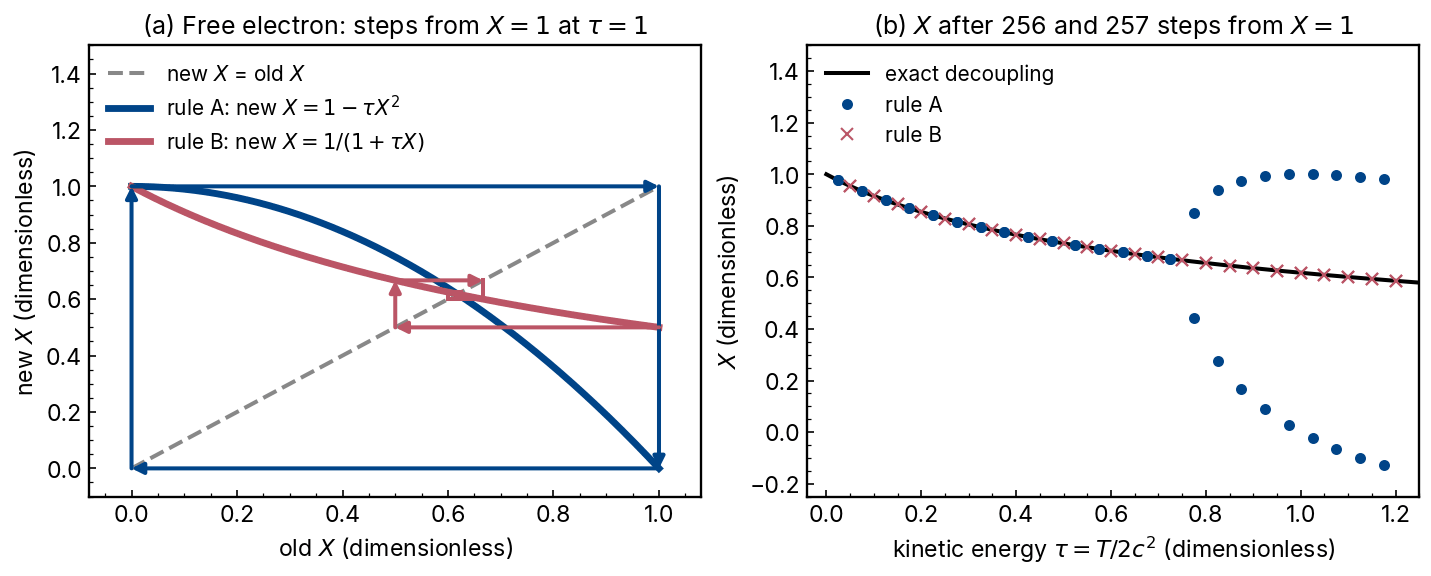

**Need.** A relativistic program must split electron states from negative-energy states. For a free electron, the split needs one number, $X$: the small component of the Dirac wave relative to the large one, scaled so that $X=1$ at low energy. It obeys

$$X = 1-\tau X^2,\qquad \tau = T/2c^2,$$

where $T=p^2/2$ and $c$ is the speed of light in atomic units. Starting from $X=1$, your loop must bring $X$ within 0.001 of the exact value for every $\tau$ up to 1.2. Choose the update rule and a fixed number of steps.

**Candidates.** Rules A and B are the same equation rearranged, so in panel (a) both curves cross the dashed line at the same point. What differs is the slope there. Follow the arrows: the blue path closes on itself and repeats forever, while the red path winds inward. Near the crossing, each step multiplies the error by the slope of the curve, so the slope's size must stay below 1.

**Selection.** Differentiate each rule and use $\tau X^2=1-X$ at the solution. The error factors, in size, are

- rule A: $2\tau X = 2(1-X)/X$
- rule B: $\tau X^2 = 1-X$

Both can now be read from the height of the black curve in panel (b). Rule A reaches its limit when $X=2/3$. Lay a ruler across the panel at that height and note the $\tau$ where it meets the black curve. Just beyond it, the blue points separate into two branches: steps 256 and 257 no longer agree. Your range extends well past this place, so rule A is out.

For rule B, the factor is simply the drop of the black curve below 1. That drop is largest at the top of your range, where $X\approx0.59$ and the factor is about 0.41. It would reach 1 only if $X$ fell to zero, which the exact solution does at no finite $\tau$.

**Number of steps.** The starting error at $\tau=1.2$ is also about 0.41, so after $n$ steps roughly $0.41^{\,n+1}$ remains:

- 7 steps: $0.41^8\approx0.0008$, which barely passes
- 8 steps: $0.41^9\approx0.0003$

**Choice: rule B with 8 steps.** The estimated error is about one third of the allowance at the top of the range, and smaller at lower $\tau$.

Rule B is also the better setting where both rules work. Its error factor is $X/2$ times that of rule A, so less than half as large for any $\tau>0$. After 256 steps that advantage is invisible in panel (b); in a loop of 8 it matters.

This choice is for a free electron. Near a nucleus, $X$ becomes a matrix and the potential enters the update, so the step count must be tested again.